# Crossover fields of a GaN Schottky contact: thermionic, thermionic-field and field emission

**Question.** A Schottky contact on n-type GaN has a barrier of 0.9 eV. At 400 K and a reverse voltage of 200 V, at what energy do most electrons cross from the metal, and which emission regime is that?

## Premises and conventions

I count energies from the metal Fermi level. The conduction-band edge at the contact lies at $\phi$, the barrier height as an energy. $F$ is the magnitude of the field at the contact, $q>0$ the elementary charge, and $u$ the depth of an electron's energy below the barrier top, so its energy is $\phi-u$. Reverse voltage $V_R$ is counted positive.

- The drift layer is uniformly doped with $N=$ 10¹⁶ cm$^{-3}$, its donors are fully ionised, and it is thicker than the depletion width at each bias used here. The depletion approximation holds.
- The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ with $\varepsilon_r=$ 10.4, the compiled 300 K value along $c$ (Ioffe Institute). I assume a field along $c$ and keep this value at 400 K.
- Electrons have one isotropic mass $m=$ 0.2 $m_e$, an assumed parameter. Transmission depends on the energy of motion normal to the contact.
- Image-force lowering, traps and carrier multiplication are left out.

The numbers below are therefore results of this model of a GaN contact.

Near the contact I write the band edge as $\phi-qFx$. An electron at depth $u$ meets a triangular barrier that ends at $x_t=u/(qF)$. The WKB transmission is $e^{-S}$, with

$$S(u)=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m(u-qFx)}\,dx=\frac{4\sqrt{2m}\,u^{3/2}}{3\hbar qF}.$$

The Boltzmann tail supplies electrons in proportion to $e^{-(\phi-u)/kT}$. Relative to the barrier top, the weight at depth $u$ is

$$w(u)=\exp\!\left[\frac{u}{kT}-S(u)\right],\qquad w(0)=1.$$

The peak of $w$ is the most probable tunnelling energy. I name the regimes by its depth $u_*$: thermionic for $u_*<kT$, thermionic-field for $kT<u_*<\phi$, and field emission for $u_*>\phi$. The last case puts the stationary point of the Boltzmann tail below the Fermi level.

## The attempt that goes wrong

> **Wrong from here to the end of this section.** The arithmetic is sound, but the answer is false.

**Line 1.** The doping has the tunnelling parameter

$$E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}},$$

which is 1.29 meV here. The thermal energy is $kT=$ 34.5 meV, so $E_{00}/kT=$ 0.0373.

**Line 2.** For a depletion barrier with band bending $\psi_0$ (in volts) at zero bias, the peak lies at

$$u_*=q\psi_0\left(\frac{E_{00}}{kT}\right)^2.$$

To get $\psi_0$, I subtract the distance from the Fermi level to the band edge in the bulk. For a non-degenerate parabolic band with twofold spin,

$$q\psi_0=\phi-kT\ln\frac{N_c}{N},\qquad N_c=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.$$

This gives $\psi_0=$ 0.699 V and $u_*=$ 0.974 meV.

**Line 3.** The doping is the same at every bias, so $E_{00}$ is too. The depth from line 2 therefore also describes the contact at 200 V.

**Wrong answer.** The peak lies 0.974 meV below the barrier top. That is less than $kT$, so the diode is in the thermionic regime at 200 V.

## The symptom

The answer does not contain $V_R$. I could double the reverse voltage and the peak would stay where it is, although the barrier becomes thinner.

The thinning is easy to put in numbers. At depth $kT$ the triangular barrier has the width $kT/(qF)$. With the zero-bias contact field this is 6.99 nm; with the field at 200 V it is 0.412 nm.

A direct look at the weights settles the matter. Since $S(u)$ is convex, $\ln w$ is concave, and beyond its maximum it falls. If the peak were at the claimed depth, the weight at the greater depth $kT$ would have to be smaller. With the contact field at 200 V I find

- $w=$ 1.03 at the claimed peak,
- $w=$ 2.15 at depth $kT$.

The weight has grown, so the claimed peak is no peak at this bias.

With the zero-bias field, the weight at depth $kT$ is 0.0515, below that of the barrier top. The wrong answer thus describes the unbiased contact.

## The faulty line

The fault is **line 3**. $E_{00}$ is indeed independent of bias, but $u_*$ also depends on the band bending, and line 3 froze that at its zero-bias value. Under reverse voltage the band bending is

$$\psi=\psi_0+V_R,$$

and the depletion approximation gives the contact field

$$F=\sqrt{\frac{2qN\psi}{\varepsilon}}.$$

The field rises from 0.00493 V/nm at zero bias to 0.0836 V/nm at 200 V. It is this second field that belongs in $S(u)$.

## The mended derivation

### Most probable depth

I start from the exponent with the actual field:

$$\ln w(u)=\frac{u}{kT}-\frac{4\sqrt{2m}}{3\hbar qF}\,u^{3/2}.$$

Its derivative is

$$\frac{d\ln w}{du}=\frac1{kT}-\frac{2\sqrt{2m}}{\hbar qF}\,u^{1/2}.$$

Setting this to zero gives $\sqrt{u_*}=\hbar qF/(2\sqrt{2m}\,kT)$, hence

$$\boxed{u_*=\frac{(q\hbar F)^2}{8m(kT)^2}}$$

The second derivative, $-\sqrt{2m}/(\hbar qF\sqrt u)$, is negative, so this is a maximum.

### The two crossover fields

The condition $u_*=kT$ gives $(q\hbar F_1)^2=8m(kT)^3$, and $u_*=\phi$ gives $(q\hbar F_2)^2=8m\phi(kT)^2$. Taking the positive roots,

$$\boxed{F_1=\frac{2\sqrt{2m}\,(kT)^{3/2}}{q\hbar},\qquad F_2=\frac{2\sqrt{2m\phi}\,kT}{q\hbar},\qquad \frac{F_2}{F_1}=\sqrt{\frac{\phi}{kT}}}$$

For the contact at 400 K:

- $F_1=$ 0.0293 V/nm,
- $F_2=$ 0.150 V/nm,
- $F_2/F_1=$ 5.11.

Neither field contains the doping. At fixed $m$ and $\phi$, $F_1$ grows as $T^{3/2}$ and $F_2$ as $T$, so their ratio shrinks as $T^{-1/2}$.

In terms of $F_1$ the peak depth takes a short form:

$$\frac{u_*}{kT}=\left(\frac{F}{F_1}\right)^2.$$

At 200 V this gives $u_*/kT=$ 8.12, or $u_*=$ 0.280 eV. The field lies between $F_1$ and $F_2$.

The relative weight $w(u)$ is plotted from the barrier top down to the Fermi level for zero bias and for reverse voltages of 100 V and 200 V, with the temperature fixed at 400 K and the doping at 10¹⁶ cm$^{-3}$. At zero bias it is concentrated within $kT$ of the barrier top. Under reverse voltage its peak grows and moves well beyond $kT$, but stays above the Fermi level.

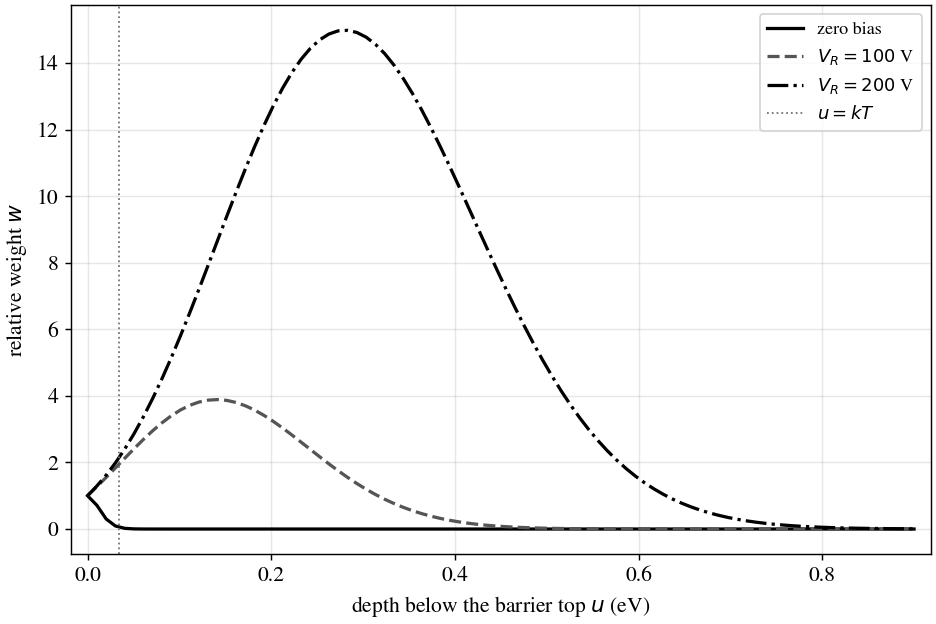

**Right answer.** The contact is in the thermionic-field regime, and the most probable energy is 0.280 eV below the barrier top.

### The upper crossover from the field-emission side

The Boltzmann tail does not describe the occupation at the Fermi level, so I want a second route to $F_2$. With Fermi statistics, the supply at normal energy $E$ is proportional to $\ln(1+e^{-E/kT})$. I expand the tunnelling exponent to first order about $E=0$:

$$S(\phi-E)\approx S(\phi)-\frac{2\sqrt{2m\phi}}{\hbar qF}E=S(\phi)-\frac{F_2}{F}\frac{E}{kT}.$$

With $s=F_2/F$ and $y=E/kT$, the linearised emission integral is

$$\int_{-\infty}^{\infty}e^{sy}\ln(1+e^{-y})\,dy=\frac1s\int_{-\infty}^{\infty}\frac{e^{sy}}{1+e^{y}}\,dy=\frac{\pi}{s\sin\pi s},\qquad 0<s<1.$$

The first step is an integration by parts; its boundary terms vanish for $0<s<1$. At large positive $y$ the integrand behaves as $e^{(s-1)y}$, so convergence there requires $s<1$, which means $F>F_2$. The description centred on the Fermi level breaks down at the same field at which the thermionic-field peak reaches that level.

### Where the doping parameter belongs

Inserting $F^2=2qN\psi/\varepsilon$ in the boxed depth gives

$$u_*=q\psi\,\frac{q^2\hbar^2N}{4m\varepsilon(kT)^2}=q\psi\left(\frac{E_{00}}{kT}\right)^2.$$

This is line 2 of the wrong attempt with $\psi$ in place of $\psi_0$. A small $E_{00}/kT$ alone therefore does not establish thermionic emission. The condition $u_*<kT$ reads

$$q\psi\,E_{00}^2<(kT)^3,$$

and a large enough reverse voltage violates it for any nonzero doping within the premises.

The band bendings at the two crossovers follow at once:

$$\psi_1=\frac{(kT)^3}{qE_{00}^2},\qquad \psi_2=\frac{\phi\,(kT)^2}{qE_{00}^2}.$$

Subtracting $\psi_0$ turns them into reverse voltages:

| Condition | $V_R$ (V) | $F$ (V/nm) | $u_*$ (eV) | $u_*/kT$ |
|---|---:|---:|---:|---:|
| Zero bias | 0 | 0.00493 | 9.74 × 10⁻⁴ | 0.0283 |
| First crossover | 24.0 | 0.0293 | 0.0345 | 1 |
| Stated bias | 200 | 0.0836 | 0.280 | 8.12 |
| Second crossover | 645 | 0.150 | 0.9 | 26.1 |

Since $E_{00}^2\propto N$, four times the doping divides both $\psi_1$ and $\psi_2$ by four. The crossover fields stay put; the voltages at which the diode reaches them move.

### Does the curvature of the depletion barrier matter?

The depletion barrier is a parabola, and I replaced it by its tangent at the contact. To check this, I let $W=\sqrt{2\varepsilon\psi/(qN)}$ be the depletion width and $z=1-x/W$. The band edge lies $q\psi(1-z^2)$ below the top. An electron at depth $u<q\psi$ leaves the barrier at $z_t=\sqrt{1-u/(q\psi)}$, and

$$\frac{dS}{du}=\frac{\sqrt{2m}}{\hbar}\frac{W}{\sqrt{q\psi}}\int_{z_t}^{1}\frac{dz}{\sqrt{z^2-z_t^2}}=\frac{1}{E_{00}}\operatorname{arcosh}\frac1{z_t}.$$

The peak condition $dS/du=1/kT$ gives $z_t=1/\cosh(E_{00}/kT)$, so

$$u_*^{\text{parabola}}=q\psi\tanh^2\frac{E_{00}}{kT}.$$

For small $E_{00}/kT$ the leading term is the triangular result. Here the parabola lowers the depth by 0.093 %. The small ratio $E_{00}/kT$ that misled me thus has a proper use: it justifies the triangular barrier.

## Size of the error

**In the depth.** The ratio of the right depth to the wrong one is

$$\frac{u_*}{u_*^{\text{wrong}}}=\frac{\psi_0+V_R}{\psi_0},$$

which is 287 in this setting.

**In the emitted current.** I set the transmission to one above the barrier top and use the Boltzmann tail down to the Fermi level. Let $J_0$ be the current emitted over the top, and write $v=u/kT$ and $f=F/F_1$. Since $S=2v^{3/2}/(3f)$,

$$\frac{J}{J_0}=1+\int_0^{\phi/kT}\exp\!\left(v-\frac{2v^{3/2}}{3f}\right)dv.$$

| Field inserted | $f$ | $J/J_0$ |
|---|---:|---:|
| Zero-bias field (wrong) | 0.168 | 1.48 |
| Field at the stated bias (right) | 2.85 | 150 |

The slip underestimates the emitted current by a factor of 101. In the right-hand case, the energies within $3kT$ above the Fermi level contribute 0.046 % of $J/J_0$, so the answer hardly draws on the part of the tail where Boltzmann statistics is weakest.

A hand estimate confirms the size. At the peak $v_*=f^2$, the exponent is $f^2-\tfrac23f^2=f^2/3$ and its second derivative is $-1/(2f^2)$. Extending the resulting Gaussian to all $v$ gives

$$\frac{J}{J_0}\approx 2\sqrt\pi\,f\,e^{f^2/3},$$

or 151 at 200 V. It differs from the integral result by 1.3 %.

The mended procedure is short: compute $F$ from the full band bending $\psi_0+V_R$, then compare it with $F_1$ and $F_2$. For this contact, that comparison changes the verdict at 200 V from thermionic to thermionic-field emission.